# Virtual-gate law for current collapse in an access region

Electrons trapped at the surface of a transistor's ungated access region repel electrons from the channel below. If they remove a sheet density $n_t$ from a length $L_t$ of a channel whose sheet density was $n_s$, the on-resistance rises by

$$
\Delta R_{on}=\frac{L_t}{q\mu W}\,\frac{n_t}{n_s\,(n_s-n_t)},\qquad 0\le n_t<n_s .
$$

Here $q>0$ is the elementary charge, $\mu$ the electron mobility and $W$ the device width. The derivation has three steps: electrostatics turns trapped charge into lost channel charge, transport turns channel density into resistance, and a subtraction gives the law.

## Conventions and premises

The coordinate $x$ runs along the channel from source to drain, and $z$ runs down from the surface into the semiconductor. Sheet densities are numbers of electrons per area, counted positive. The current $I$ is positive when it enters the drain terminal. The on-resistance is the ratio of drain-source voltage to current in the limit of small voltage, with the gate held at its on-state voltage.

The system is a model of a lateral n-channel gallium oxide transistor with SiN passivation. Its premises are:

1. **Frozen traps.** The trapped electrons sit at the interface between SiN and semiconductor, and their number does not change while the on-resistance is measured.
2. **Local electrostatics.** At each $x$ in the access region, charge balance is taken along $z$ alone. Trapping leaves the electric displacement unchanged at the top of the passivation and below the channel.
3. **Fixed background.** Trapping changes no charge other than the trapped electrons and the channel electrons. Donors keep their charge, and there are no holes.
4. **Constant mobility.** $\mu$ is the same at all points of the affected length, before and after trapping.
5. **Conserved current.** In steady state no current leaves the channel between its ends, by leakage or by recombination.
6. **Uniform trapping.** $n_t$ is constant over $L_t$ and zero elsewhere. The original density $n_s$ is constant over $L_t$. A later section drops the uniformity of $n_t$.
7. **Unchanged remainder.** The contacts, the gated channel and the rest of the access regions keep their resistance.
8. **Uniform quasi-Fermi energy over depth.** At each $x$ in the affected length, the electron quasi-Fermi energy is taken as constant over the depth of the channel.

## Step 1: from trapped charge to lost channel charge

Take a column of unit area that runs from the top of the passivation to a plane below the channel. Let $N_+$ be the net fixed positive charge in the column divided by $q$, $n$ the channel sheet density and $\sigma$ the density of electrons held at the interface. With $D_z$ the displacement along $z$, Gauss's law reads

$$
D_z(\text{bottom})-D_z(\text{top})=q\,(N_+-n-\sigma).
$$

Write this equation before and after trapping, and subtract. By premise 2 the left side does not change. By premise 3 neither does $N_+$. Therefore

$$
0=-q\,(\Delta n+\Delta\sigma)\quad\Rightarrow\quad \Delta n=-\Delta\sigma .
$$

Each added interface electron removes one channel electron. With $\Delta\sigma=n_t$, the sheet density under the trapped charge is

$$
n=n_s-n_t .
$$

The depth of the traps within the column does not enter, because Gauss's law counts the enclosed charge and not its position.

**A doped layer as an example.** Let the channel be a layer of thickness $d$ with a uniform density $N_D$ of ionized donors, and let $D_z$ vanish at both ends of the column. In the depletion approximation the electron density is zero down to a depth $w$ and equals $N_D$ from there to $d$.

Just below the interface electrons, $D_z=-q\sigma$. In the depleted layer $dD_z/dz=qN_D$, so $D_z$ returns to zero at

$$
w=\frac{\sigma}{N_D}.
$$

The remaining sheet density is

$$
n=\int_w^d N_D\,dz=N_D d-\sigma .
$$

Raising $\sigma$ by $n_t$ deepens the depleted layer by $n_t/N_D$ and lowers $n$ by $n_t$, in agreement with the general balance.

## Step 2: from channel density to resistance

Let $\psi$ be the electron quasi-Fermi potential, defined as minus the electron quasi-Fermi energy divided by $q$. With $n_v$ the electron density per volume, the current density along $x$ is

$$
J_x=-q\mu n_v\frac{d\psi}{dx}.
$$

This form contains drift and diffusion together. For Boltzmann statistics $\psi=\phi-(k_BT/q)\ln(n_v/N_0)$, with $\phi$ the electrostatic potential, $T$ the uniform temperature and $N_0$ a constant reference density. Differentiation then gives

$$
J_x=-q\mu n_v\frac{d\phi}{dx}+\mu k_BT\frac{dn_v}{dx}.
$$

The first term is drift and the second is diffusion with the Einstein relation. The density step at each end of the trapped region therefore needs no separate diffusion term.

By premise 8, $\psi$ does not vary over the depth of the channel. Integrating $J_x$ over depth replaces $n_v$ by the sheet density $n$, and multiplying by $W$ gives the total current. Since $I$ is counted positive into the drain, it flows toward negative $x$:

$$
I=q\mu W\,n(x)\frac{d\psi}{dx}.
$$

At zero drain voltage $d\psi/dx=0$. For a small voltage $V$, both $d\psi/dx$ and the change of $n(x)$ are of first order in $V$. The change of $n$ multiplies $d\psi/dx$, so it contributes to $I$ in second order. The small-voltage resistance thus follows from the density profile at zero drain voltage.

By premise 5, $I$ is the same at each $x$. Solving for $d\psi/dx$ and integrating over a segment from $x_1$ to $x_2$ gives

$$
\psi(x_2)-\psi(x_1)=I\int_{x_1}^{x_2}\frac{dx}{q\mu W\,n(x)} .
$$

The segment resistance is the voltage across it divided by $I$:

$$
R=\int_{x_1}^{x_2}\frac{dx}{q\mu W\,n(x)} .
$$

Resistance adds up the reciprocal of the density. This reciprocal is the source of the nonlinearity in the final law.

## Step 3: subtract the two states

Before trapping, the length $L_t$ has the density $n_s$ and the resistance

$$
R_{t,0}=\frac{L_t}{q\mu W n_s}.
$$

After trapping, Step 1 gives the density $n_s-n_t$, so

$$
R_{t,1}=\frac{L_t}{q\mu W\,(n_s-n_t)} .
$$

By premise 7 the rest of the device cancels in the difference of on-resistances:

$$
\Delta R_{on}=R_{t,1}-R_{t,0}
=\frac{L_t}{q\mu W}\left(\frac{1}{n_s-n_t}-\frac{1}{n_s}\right).
$$

Over the common denominator $n_s(n_s-n_t)$ the numerator is $n_s-(n_s-n_t)=n_t$. Hence

$$
\boxed{\;\Delta R_{on}=\frac{L_t}{q\mu W}\,\frac{n_t}{n_s\,(n_s-n_t)}\;}
$$

The dimensions agree: $q\mu n_s$ is a sheet conductance, $L_t/W$ is a pure number, and $n_t/(n_s-n_t)$ is a pure number.

## Why the charge acts as a gate

Replace the trapped charge by a metal electrode over the same length. Let its capacitance per area to the channel be a constant $C_v$, its voltage relative to the channel $V_v$, and its threshold $V_T$. For $V_v>V_T$ the channel density under it is

$$
n=\frac{C_v\,(V_v-V_T)}{q}.
$$

To lower the density from $n_s$ to $n_s-n_t$, the electrode voltage must fall by

$$
\delta V=\frac{q n_t}{C_v}.
$$

Inserting $n$ into the resistance of the length $L_t$ gives

$$
R_{t}=\frac{L_t}{\mu W C_v\,(V_v-V_T)},
$$

which is the small-voltage resistance of a transistor with gate length $L_t$. For the small-voltage resistance, the trapped charge is thus equivalent to a second gate in series with the real one. The limit $n_t\to n_s$ corresponds to $V_v\to V_T$, where this virtual transistor turns off.

## Reading the law

Define the removed fraction $\theta=n_t/n_s$. The law becomes

$$
\frac{\Delta R_{on}}{R_{t,0}}=\frac{\theta}{1-\theta}.
$$

**Divergence.** Multiplying the law by $n_s-n_t$ and letting $n_t$ approach $n_s$ from below gives

$$
(n_s-n_t)\,\Delta R_{on}\;\to\;\frac{L_t}{q\mu W}.
$$

The right side is finite and positive, so $\Delta R_{on}$ grows as the reciprocal of the density that remains.

**Small removal.** The slope of $\Delta R_{on}$ with respect to $n_t$ at $n_t=0$ yields the linear estimate

$$
\Delta R_{lin}=\frac{L_t\,n_t}{q\mu W n_s^2},\qquad
\frac{\Delta R_{lin}}{\Delta R_{on}}=1-\theta .
$$

The linear estimate is low by the fraction $\theta$ of the full result.

**Sensitivity.** Take the logarithm of the law and differentiate, first at fixed $n_s$ and then at fixed $n_t$:

$$
\frac{\partial\ln\Delta R_{on}}{\partial\ln n_t}=\frac{1}{1-\theta},\qquad
\frac{\partial\ln\Delta R_{on}}{\partial\ln n_s}=-\frac{2-\theta}{1-\theta}.
$$

For $\theta\to0$ the exponents tend to $1$ and $-2$. At fixed trapped density, a higher channel density therefore lowers the added resistance, and for small $\theta$ it does so as the inverse square.

**Inversion.** If $\Delta R_{on}$ and $R_{t,0}$ are known, solving for $\theta$ gives

$$
n_t=n_s\,\frac{\Delta R_{on}}{R_{t,0}+\Delta R_{on}} .
$$

## From resistance to current collapse

Let $R_{on,0}$ be the on-resistance before trapping, and let $s=R_{t,0}/R_{on,0}$ be the share that the length $L_t$ contributes to it. At the same small drain voltage the current is inversely proportional to the resistance. The fractional loss of current is

$$
\lambda=1-\frac{R_{on,0}}{R_{on,0}+\Delta R_{on}}
=\frac{\Delta R_{on}}{R_{on,0}+\Delta R_{on}} .
$$

Insert $\Delta R_{on}=s\,R_{on,0}\,\theta/(1-\theta)$ and multiply numerator and denominator by $(1-\theta)/R_{on,0}$:

$$
\lambda=\frac{s\,\theta}{1-\theta+s\,\theta}.
$$

If the affected length carries all of the on-resistance, $s=1$ and $\lambda=\theta$. For $s<1$ the unchanged series resistance dilutes the loss. For any $s>0$, however, $\lambda\to1$ as $\theta\to1$: one emptied segment blocks the whole series path.

## Nonuniform trapping

Now let the removed density be a function $n_t(x)<n_s$, with the other premises kept. The integral of Step 2 gives

$$
\Delta R_{on}=\frac{1}{q\mu W}\int_0^{L_t} f\big(n_t(x)\big)\,dx,\qquad
f(n_t)=\frac{1}{n_s-n_t}-\frac{1}{n_s}.
$$

Let $\bar n_t$ be the average of $n_t(x)$ over $L_t$. The derivative of $f$ at $\bar n_t$ is $1/(n_s-\bar n_t)^2$. Subtracting the tangent line at $\bar n_t$ and collecting terms over a common denominator gives

$$
f(n_t)-f(\bar n_t)-\frac{n_t-\bar n_t}{(n_s-\bar n_t)^2}
=\frac{(n_t-\bar n_t)^2}{(n_s-n_t)(n_s-\bar n_t)^2}.
$$

Integrate over $L_t$. The tangent term integrates to zero by the definition of the average, which leaves

$$
\Delta R_{on}=\frac{L_t}{q\mu W}\,\frac{\bar n_t}{n_s(n_s-\bar n_t)}
+\frac{1}{q\mu W}\int_0^{L_t}\frac{(n_t-\bar n_t)^2}{(n_s-n_t)(n_s-\bar n_t)^2}\,dx .
$$

The second term is never negative. For a given number of trapped electrons within $L_t$, uniform trapping therefore gives the smallest added resistance, and clustering raises it.

## Numerical illustration

Consider the SiN-passivated model device with a removed density $n_t$ of 5 × 10¹¹ cm$^{-2}$. The other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Channel sheet density $n_s$ | 4 × 10¹² cm$^{-2}$ |
| Affected length $L_t$ | 2 µm |
| Device width $W$ | 1 mm |
| Electron mobility $\mu$ | 100 cm$^2$/(V s) |
| Resistance of the rest of the device | 60 Ω |

The results belong to this model and not to a particular device.

**Removed fraction.** $\theta=n_t/n_s$ is 0.125, which satisfies $n_t<n_s$.

**Resistance before trapping.** The affected length has $R_{t,0}=L_t/(q\mu W n_s)$, or 31.2 Ω. With the rest of the device, the on-resistance is 91.2 Ω.

**Added resistance.** The factor $\theta/(1-\theta)$ is 0.143. Multiplied by $R_{t,0}$, it gives

$\Delta R_{on}$ = 4.46 Ω.

The linear estimate would give 3.90 Ω, which is low by 12.5 % of the full result.

The added resistance is plotted against the removed density $n_t$, from the full law and from the linear estimate, with $n_s$ = 4 × 10¹² cm$^{-2}$, $L_t$ = 2 µm, $W$ = 1 mm and $\mu$ = 100 cm$^2$/(V s) held fixed. The two curves run close together at small $n_t$, but the full law rises ever more steeply above the straight line as $n_t$ moves toward $n_s$.

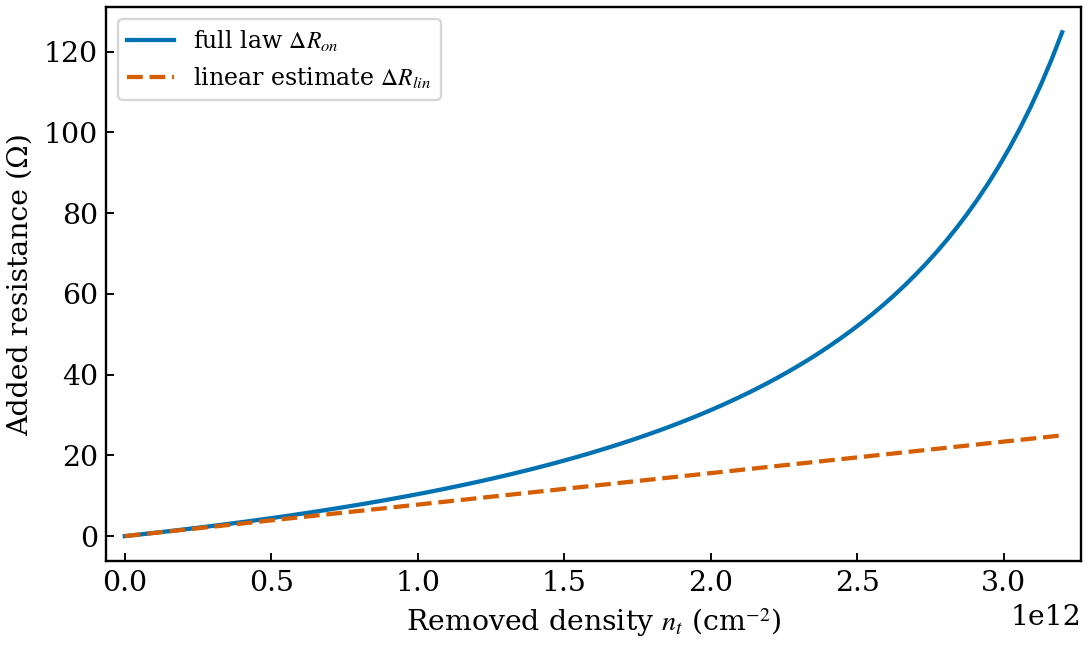

**Current.** The on-resistance rises to 95.7 Ω. The affected length contributed a share $s$ of 0.342 before trapping, so the current at the same small drain voltage falls by 4.66 %.

**Clustering.** Put the same number of trapped electrons into half of the length. The removed density there is $2n_t$, still below $n_s$, and the added resistance becomes

$$
\Delta R_{half}=\frac{L_t/2}{q\mu W}\,\frac{2n_t}{n_s(n_s-2n_t)} .
$$

Its value is 5.20 Ω, which is 1.17 times the result for uniform trapping. The trapped charge is the same in both cases. The increase comes from the reciprocal density in the resistance integral.